# Normalisation of the self-affine edge-roughness spectrum

## Statement

Let a nominally straight edge have the two-sided roughness spectrum

$$P(f)=\frac{P_0}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}},\qquad -\infty<f<\infty, \tag{1}$$

with plateau $P_0>0$, correlation length $\xi>0$ and roughness exponent $H>0$. The frequency $f$ counts cycles per unit length along the edge. The variance of the edge position is then

$$\boxed{\;\sigma^2=\frac{P_0}{2\sqrt{\pi}\,\xi}\,\frac{\Gamma(H)}{\Gamma(H+\tfrac12)}\;} \tag{2}$$

or, solved for the plateau,

$$P_0=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+\tfrac12)}{\Gamma(H)}. \tag{3}$$

For $H=1/2$ this becomes

$$P_0=2\sigma^2\xi,\qquad P(f)=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}. \tag{4}$$

Three consequences for $H=1/2$ are proved below.

- The autocovariance is $C(r)=\sigma^2e^{-|r|/\xi}$.
- The share of the variance carried by frequencies with $f_1<|f|<f_2$ is $\frac{2}{\pi}\left[\arctan(2\pi f_2\xi)-\arctan(2\pi f_1\xi)\right]$.
- The edge position averaged over a segment of length $W$ has the variance $\frac{P_0}{W}\left[1-\frac{\xi}{W}\left(1-e^{-W/\xi}\right)\right]$.

## Premises and conventions

**Edge.** The coordinate $y$ runs along the edge, and $\delta(y)$ is the real displacement of the edge from its mean line, measured perpendicular to that line. Angle brackets denote the ensemble average.

**Stationarity.** The mean $\langle\delta(y)\rangle$ is zero, and the autocovariance depends on the separation alone:

$$C(r)=\langle\delta(y)\,\delta(y+r)\rangle,\qquad \sigma^2=\langle\delta^2\rangle=C(0). \tag{5}$$

**Spectrum.** The autocovariance has the spectral density $P$ in the convention

$$C(r)=\int_{-\infty}^{\infty}P(f)\,e^{2\pi i f r}\,df. \tag{6}$$

Both signs of $f$ are included, and no factor $2\pi$ stands before the integral. Since $\sigma^2$ is a squared length and $df$ an inverse length, $P$ and $P_0$ have the dimension of a cubed length.

**Extent.** The integral covers all frequencies, so $\sigma^2$ is the ensemble variance of the full model spectrum. No cut-off by a finite edge length or by a finite resolution is applied.

## Proof of the normalisation

### Step 1: the variance is the area under the spectrum

At $r=0$ the exponential in (6) equals 1. With (5) this gives

$$\sigma^2=\int_{-\infty}^{\infty}P(f)\,df. \tag{7}$$

### Step 2: the correlation length is scaled out

Substitute $u=2\pi f\xi$, so that $df=du/(2\pi\xi)$. The limits remain $\pm\infty$ because $\xi>0$. Insertion of (1) into (7) yields

$$\sigma^2=\frac{P_0}{2\pi\xi}\,I_H,\qquad I_H=\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^{H+1/2}}. \tag{8}$$

### Step 3: the integral converges exactly for positive exponents

For $|u|\ge1$ the inequalities $u^2\le1+u^2\le2u^2$ hold. For $H>-1/2$ they enclose the integrand:

$$2^{-(H+1/2)}\,|u|^{-2H-1}\le(1+u^2)^{-(H+1/2)}\le|u|^{-2H-1}.$$

The integral of $|u|^{-2H-1}$ from 1 to infinity is finite for $H>0$ and diverges for $-1/2<H\le0$. For $H\le-1/2$ the integrand of $I_H$ is at least 1 everywhere, and the integral diverges as well. A finite variance therefore requires $H>0$, and this condition suffices.

### Step 4: the integral is evaluated

Set $s=H+1/2$. The definition of the gamma function is

$$\Gamma(s)=\int_0^\infty q^{s-1}e^{-q}\,dq .$$

The substitution $q=(1+u^2)t$ at fixed $u$ turns it into

$$\frac{1}{(1+u^2)^s}=\frac{1}{\Gamma(s)}\int_0^\infty t^{s-1}e^{-t(1+u^2)}\,dt. \tag{9}$$

Insert (9) into $I_H$. The integrand is non-negative, so Tonelli's theorem permits the exchange of the two integrations:

$$I_H=\frac{1}{\Gamma(s)}\int_0^\infty t^{s-1}e^{-t}\left[\int_{-\infty}^{\infty}e^{-tu^2}\,du\right]dt.$$

The bracket is a Gaussian integral with the value $\sqrt{\pi/t}$. Hence

$$I_H=\frac{\sqrt\pi}{\Gamma(s)}\int_0^\infty t^{s-3/2}e^{-t}\,dt=\sqrt\pi\,\frac{\Gamma(s-\tfrac12)}{\Gamma(s)}=\sqrt\pi\,\frac{\Gamma(H)}{\Gamma(H+\tfrac12)}. \tag{10}$$

The last gamma integral converges because $s-1/2=H>0$.

### Step 5: the plateau follows

Insertion of (10) into (8) gives

$$\sigma^2=\frac{P_0}{2\pi\xi}\,\sqrt\pi\,\frac{\Gamma(H)}{\Gamma(H+\tfrac12)}=\frac{P_0}{2\sqrt\pi\,\xi}\,\frac{\Gamma(H)}{\Gamma(H+\tfrac12)},$$

which is (2). All factors are positive and finite, so division is allowed and yields (3). $\square$

### Special exponents

For $H=1/2$ the values $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(1)=1$ reduce (3) to

$$P_0=2\sqrt\pi\,\sigma^2\xi\,\frac{1}{\sqrt\pi}=2\sigma^2\xi .$$

For $H=1$ the values $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(1)=1$ give $P_0=\pi\sigma^2\xi$.

The plateau rises with $H$ at fixed $\sigma$ and $\xi$. Indeed, (8) gives $P_0=2\pi\xi\sigma^2/I_H$, and for every $u\ne0$ the integrand of $I_H$ decreases as $H$ grows. A plateau computed for one exponent must therefore be recomputed when the exponent changes and the variance is to stay fixed.

## Other spectral conventions

The variance does not depend on the convention, but the plateau may. Let $k=2\pi f$ be the angular wavenumber. Each row below follows from (7) by folding the negative frequencies onto the positive ones or by changing the variable.

| Convention | Relation to $P$ | Plateau for $H=1/2$ |
|---|---|---|
| $\sigma^2=\int_{-\infty}^{\infty}P\,df$ | $P$ | $2\sigma^2\xi$ |
| $\sigma^2=\int_{0}^{\infty}G\,df$ | $G=2P$ | $4\sigma^2\xi$ |
| $\sigma^2=\int_{-\infty}^{\infty}Q\,dk$ | $Q=P/(2\pi)$ | $\sigma^2\xi/\pi$ |
| $\sigma^2=\int_{-\infty}^{\infty}S\,dk/(2\pi)$ | $S=P$ | $2\sigma^2\xi$ |

If the one-sided plateau $G_0=2P_0$ is put in place of $P_0$ in (2), the computed variance doubles and the computed standard deviation is too large by the factor $\sqrt2$.

## Why the spectrum is called self-affine

An edge is self-affine at short range if the mean square height difference grows as the power $2H$ of the separation. This property follows from (1) for $0<H<1$. Define, for $r>0$,

$$D(r)=\left\langle[\delta(y+r)-\delta(y)]^2\right\rangle=2[C(0)-C(r)].$$

Since $P$ is even, (6) gives

$$D(r)=4\int_0^\infty P(f)\,[1-\cos(2\pi fr)]\,df.$$

Substitute $v=2\pi fr$ and take the factor $(\xi/r)^{2H+1}$ out of the denominator:

$$D(r)=\frac{2P_0}{\pi}\,\frac{r^{2H}}{\xi^{2H+1}}\int_0^\infty\frac{1-\cos v}{\left[(r/\xi)^2+v^2\right]^{H+1/2}}\,dv. \tag{11}$$

The integrand is bounded by $(1-\cos v)\,v^{-2H-1}$. Near $v=0$ this bound behaves as $v^{1-2H}/2$, which is integrable for $H<1$. At large $v$ it is at most $2v^{-2H-1}$, which is integrable for $H>0$. By dominated convergence the integral in (11) tends to a finite positive constant as $r/\xi\to0$, so

$$D(r)\propto r^{2H}\qquad(r/\xi\to0,\ 0<H<1).$$

The normalisation (2) needs $H>0$; the short-range power law was derived with the further condition $H<1$.

For $H=1/2$ integration by parts gives the constant:

$$\int_0^\infty\frac{1-\cos v}{v^2}\,dv=\int_0^\infty\frac{\sin v}{v}\,dv=\frac{\pi}{2}.$$

The boundary term $-(1-\cos v)/v$ vanishes at both ends. The leading form of (11) is then $D(r)\simeq P_0r/\xi^2=2\sigma^2r/\xi$, where (4) was used.

## Consequences for $H=1/2$

### Exponential autocovariance

Take the trial function $C(r)=\sigma^2e^{-|r|/\xi}$. It is continuous, absolutely integrable and even. Its Fourier transform is

$$\int_{-\infty}^{\infty}\sigma^2e^{-|r|/\xi}e^{-2\pi ifr}\,dr
=2\sigma^2\,\mathrm{Re}\,\frac{1}{1/\xi+2\pi if}
=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}. \tag{12}$$

This is the spectrum (4), which is itself integrable. Fourier inversion therefore returns the trial function from (6), and

$$C(r)=\sigma^2e^{-|r|/\xi}. \tag{13}$$

Equation (12) confirms the plateau by a route that does not use (10): at $f=0$ it gives $P_0=\int_{-\infty}^{\infty}C(r)\,dr=2\sigma^2\xi$. The short-range expansion of $2[C(0)-C(r)]$ is $2\sigma^2r/\xi$, in agreement with the preceding section.

### Variance within a frequency band

Let $0\le f_1<f_2$. The frequencies with $f_1<|f|<f_2$ form two bands of equal weight, one for each sign of $f$. Their variance is

$$\sigma_{12}^2=2\int_{f_1}^{f_2}\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}\,df
=\frac{2\sigma^2}{\pi}\left[\arctan(2\pi f_2\xi)-\arctan(2\pi f_1\xi)\right]. \tag{14}$$

For $f_1=0$ and $f_2\to\infty$ the bracket tends to $\pi/2$, and the full variance $\sigma^2$ is recovered. For $f_1=0$ and $f_2=1/(2\pi\xi)$ the bracket is $\pi/4$. Half the variance thus lies below the frequency at which the spectrum has fallen to $P_0/2$.

### Variance of a segment average

The average position of an edge segment of length $W$ is

$$m=\frac1W\int_0^W\delta(y)\,dy,\qquad \langle m\rangle=0.$$

Its variance is a double integral of the autocovariance. The two orderings of $y$ and $y'$ contribute equally, and separations near $r$ occur with the weight $W-r$:

$$\langle m^2\rangle=\frac{1}{W^2}\int_0^W\!\!\int_0^W C(y-y')\,dy\,dy'=\frac{2}{W^2}\int_0^W(W-r)\,C(r)\,dr.$$

With (13), integration by parts gives

$$\int_0^W(W-r)e^{-r/\xi}\,dr=W\xi-\xi^2\left(1-e^{-W/\xi}\right),$$

and therefore

$$\langle m^2\rangle=\frac{P_0}{W}\left[1-\frac{\xi}{W}\left(1-e^{-W/\xi}\right)\right],\qquad P_0=2\sigma^2\xi. \tag{15}$$

As $W/\xi\to\infty$, the product $W\langle m^2\rangle$ tends to $P_0$. The plateau thus sets the variance of the average position of long segments. As $W/\xi\to0$, expansion of the exponential to second order gives $\langle m^2\rangle\to\sigma^2$.

## Numerical illustration: a chemically amplified EUV resist edge

Consider a model edge of a chemically amplified EUV resist with the given exponent $H=0.5$. Its standard deviation $\sigma=1.5$ nm and correlation length $\xi=20$ nm are assumed parameters, so the results belong to this model edge.

**Plateau.** Equation (3), which reduces to $P_0=2\sigma^2\xi$ here, gives

$$P_0=90\ \text{nm}^3 .$$

The one-sided plateau of the same edge is $G_0=2P_0=180$ nm³. The spectrum falls to half its plateau at $f=1/(2\pi\xi)=0.00796$ nm⁻¹.

A larger exponent raises the plateau and steepens the fall at high frequencies, so the spectra cross. The curves show (1) with the plateau from (3) for the model edge's exponent $H=0.5$ and for one smaller and one larger exponent, with $\sigma=1.5$ nm and $\xi=20$ nm held fixed. The vertical line marks $f=1/(2\pi\xi)$, where the spectrum of the model edge has fallen to half its plateau.

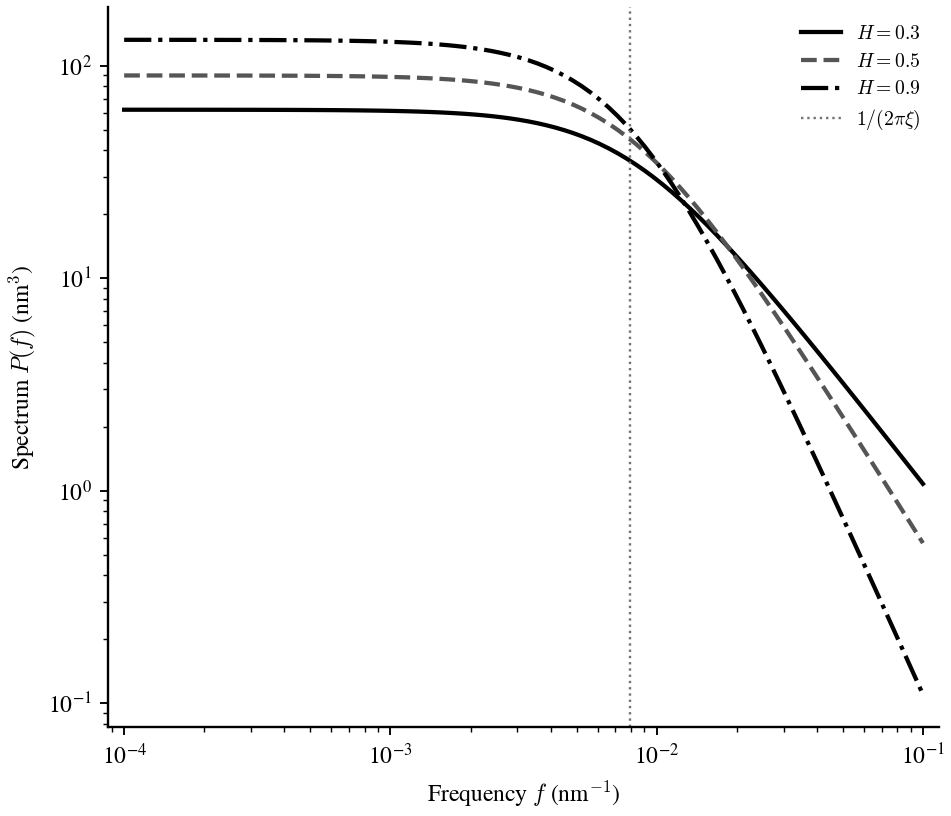

**Band.** Take the wavelengths $1/|f|$ between 10 nm and 1000 nm. Equation (14), with $f_1$ the inverse of the longer wavelength and $f_2$ the inverse of the shorter one, assigns 87.0 % of the variance to this band. The corresponding standard deviation is 1.40 nm.

**Segment average.** For a segment of length $W=100$ nm, (15) gives a standard deviation of the average edge position of

$$\sqrt{\langle m^2\rangle}=0.849\ \text{nm}.$$

**Closure.** Returning the computed plateau to (2) gives $\sigma=1.50$ nm, the assumed standard deviation.